## Problem

A long cylindrical silicon pillar is oxidised in steam at 1100 °C. At the instant considered, the silicon core has radius $a=$ 100 nm and the oxide shell has outer radius $b=$ 200 nm. I want the growth stress in the shell at this instant.

The model parameters are assumed:

- oxide viscosity $\eta=$ 10¹¹ Pa s;
- silicon recession speed $v=$ 0.1 nm/s, counted positive when the core shrinks;
- volume ratio $g=$ 2.2, the volume of oxide formed per volume of silicon consumed.

The temperature enters through $\eta$ and $v$, so the stresses below are those of the model with these values.

Find:

1. the speed of the outer surface and the radius $R$ of the bare pillar before oxidation;
2. the radial stress at the core;
3. the mean stress, and the radial, hoop and axial stresses across the shell;
4. how the core stress and the mean stress change as oxidation proceeds at constant $\eta$, $v$ and $g$.

**Premises and conventions.** The oxide is an incompressible Newtonian liquid and the core is rigid. The flow is axisymmetric and in plane strain, with no axial velocity. Inertia, body forces and surface tension are set to zero. Tension is positive, and stresses are measured relative to the steam pressure, so the outer surface carries no traction. Oxide forms at the silicon interface alone.

## Solution

### 1. Velocity, from the volume balance

I start at the interface. In a time $dt$ it consumes a silicon cross-section $2\pi a v\,dt$ and produces an oxide cross-section $2\pi a g v\,dt$. Because there is no axial motion, the whole volume ratio appears in the cross-section.

The interface moves inward at speed $v$. If the oxide next to it moves outward at $u(a)$, their relative speed is $u(a)+v$, and this must carry away the new oxide:

$$u(a)+v=gv\quad\Rightarrow\quad u(a)=(g-1)v .$$

Incompressibility requires $\frac{1}{r}\frac{d(ru)}{dr}=0$, so $ru$ is constant:

$$u(r)=\frac{A}{r},\qquad A=(g-1)va .$$

The outer surface moves with the oxide there, at $u(b)=(g-1)va/b=$ 0.0600 nm/s.

For the bare radius I use $db/dt=(g-1)va/b$ and $da/dt=-v$. Dividing the two gives $b\,db=-(g-1)a\,da$. With constant $g$ and the start $a=b=R$, this integrates to

$$b^2+(g-1)a^2=gR^2 .$$

Hence $R=\sqrt{[b^2+(g-1)a^2]/g}=$ 154 nm.

### 2. Radial stress at the core

The strain rates are

$$\dot\varepsilon_{rr}=\frac{du}{dr}=-\frac{A}{r^2},\qquad \dot\varepsilon_{\theta\theta}=\frac{u}{r}=\frac{A}{r^2},\qquad \dot\varepsilon_{zz}=0 .$$

Their sum is zero, as it must be. Writing $\sigma_m$ for the mean stress, the Newtonian law $\sigma_{ij}=\sigma_m\delta_{ij}+2\eta\dot\varepsilon_{ij}$ gives

$$\sigma_{rr}=\sigma_m-\frac{2\eta A}{r^2},\qquad \sigma_{\theta\theta}=\sigma_m+\frac{2\eta A}{r^2},\qquad \sigma_{zz}=\sigma_m .$$

I put these into radial equilibrium:

$$\frac{d\sigma_{rr}}{dr}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}
=\frac{d\sigma_m}{dr}+\frac{4\eta A}{r^3}-\frac{4\eta A}{r^3}=0 .$$

The viscous terms cancel, so $\sigma_m$ does not depend on $r$. The traction-free outer surface, $\sigma_{rr}(b)=0$, fixes its value:

$$\sigma_m=\frac{2\eta A}{b^2}=2\eta(g-1)\frac{va}{b^2}.$$

The radial stress is then $\sigma_{rr}(r)=2\eta A\,(1/b^2-1/r^2)$, and at the core

$$\boxed{\sigma_{rr}(a)=-2\eta(g-1)\frac{v}{a}\left(1-\frac{a^2}{b^2}\right)}$$

Now the numbers, with units:

- The strain-rate scale is $(g-1)v/a=$ 0.00120 s⁻¹.
- Multiplying by $2\eta$, in Pa s, gives 240 MPa.
- The geometric factor is $1-a^2/b^2=$ 0.750.

The product, with its sign, is $\sigma_{rr}(a)=$ −180 MPa. The shell compresses the core.

### 3. Mean stress and the profile

The mean stress is the same scale multiplied by $a^2/b^2$:

$\sigma_m=$ 60 MPa, tensile and uniform through the shell.

The two signs are compatible. At the outer surface the oxide is stretched along the hoop direction and thinned along the radius. The thinning contributes a viscous radial stress $-2\eta A/b^2$, and a tensile mean stress of equal size must cancel it there. Further in, the viscous radial part grows as $1/r^2$ while the mean stress stays fixed, so the total radial stress is compressive for $r<b$.

| $r$ (nm) | $\sigma_{rr}$ (MPa) | $\sigma_{\theta\theta}$ (MPa) | $\sigma_{zz}=\sigma_m$ (MPa) |
|---|---|---|---|
| 100 | −180 | 300 | 60 |
| 150 | −46.7 | 167 | 60 |
| 200 | 0 | 120 | 60 |

The hoop stress is tensile throughout and largest at the core, since $\sigma_{\theta\theta}=2\eta A(1/b^2+1/r^2)$.

**Force check.** I cut the shell along a diameter. Per unit length, the core pushes one half outward with force $-2a\,\sigma_{rr}(a)$, and the two cut walls hold it back with $2\int_a^b\sigma_{\theta\theta}\,dr$. The integral is

$$\int_a^b\sigma_{\theta\theta}\,dr=2\eta A\left(\frac{b-a}{b^2}+\frac1a-\frac1b\right)=2\eta A\left(\frac1a-\frac{a}{b^2}\right)=-a\,\sigma_{rr}(a),$$

so the forces balance. Each side equals 18 N/m per cut wall.

**Power check.** The viscous dissipation per unit length is

$$\int_a^b 2\eta\left(\dot\varepsilon_{rr}^2+\dot\varepsilon_{\theta\theta}^2\right)2\pi r\,dr
=4\pi\eta A^2\left(\frac1{a^2}-\frac1{b^2}\right).$$

The power delivered at the interface is $-\sigma_{rr}(a)\,u(a)\,2\pi a$, which is the same expression. The outer surface delivers none because its traction is zero.

### 4. Change during oxidation

I rewrite the two results as

$$-\sigma_{rr}(a)=2\eta(g-1)v\left(\frac1a-\frac{a}{b^2}\right),\qquad
\sigma_m=2\eta(g-1)v\,\frac{a}{b^2}.$$

With $g>1$, oxidation makes $a$ fall and $b$ rise. Then $1/a$ rises and $a/b^2$ falls, which settles both trends at constant $\eta$, $v$ and $g$:

- The compression at the core starts from zero at $a=b=R$ and increases steadily to the value found above.
- The mean tension starts at $2\eta(g-1)v/R=$ 156 MPa and decreases to 60 MPa.

Their ratio depends on the geometry alone:

$$\frac{-\sigma_{rr}(a)}{\sigma_m}=\frac{b^2}{a^2}-1 .$$

For the present radii it is 3.

The core radius $a$ falls from right to left in the plot, from the bare pillar to the present 100 nm, and the curves give the core compression and the mean tension in MPa. Held fixed are $\eta=$ 10¹¹ Pa s, $v=$ 0.1 nm/s, $g=$ 2.2 and $R=$ 154 nm, while $b$ follows from the volume balance. The compression rises and the tension falls as the core shrinks, and they are equal at $a=$ 127 nm, where $b^2=2a^2$.

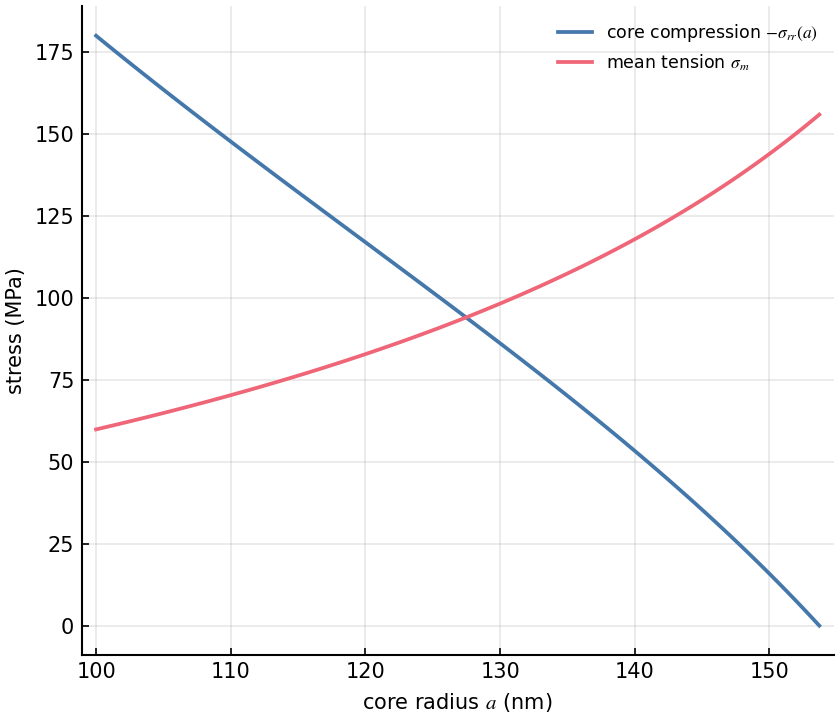

## Answer

- Outer surface speed 0.0600 nm/s; bare pillar radius 154 nm.
- Radial stress at the core −180 MPa, compressive.
- Mean stress 60 MPa, tensile and uniform through the shell.
- As oxidation proceeds at constant $\eta$, $v$ and $g$, the core compression rises and the mean tension falls.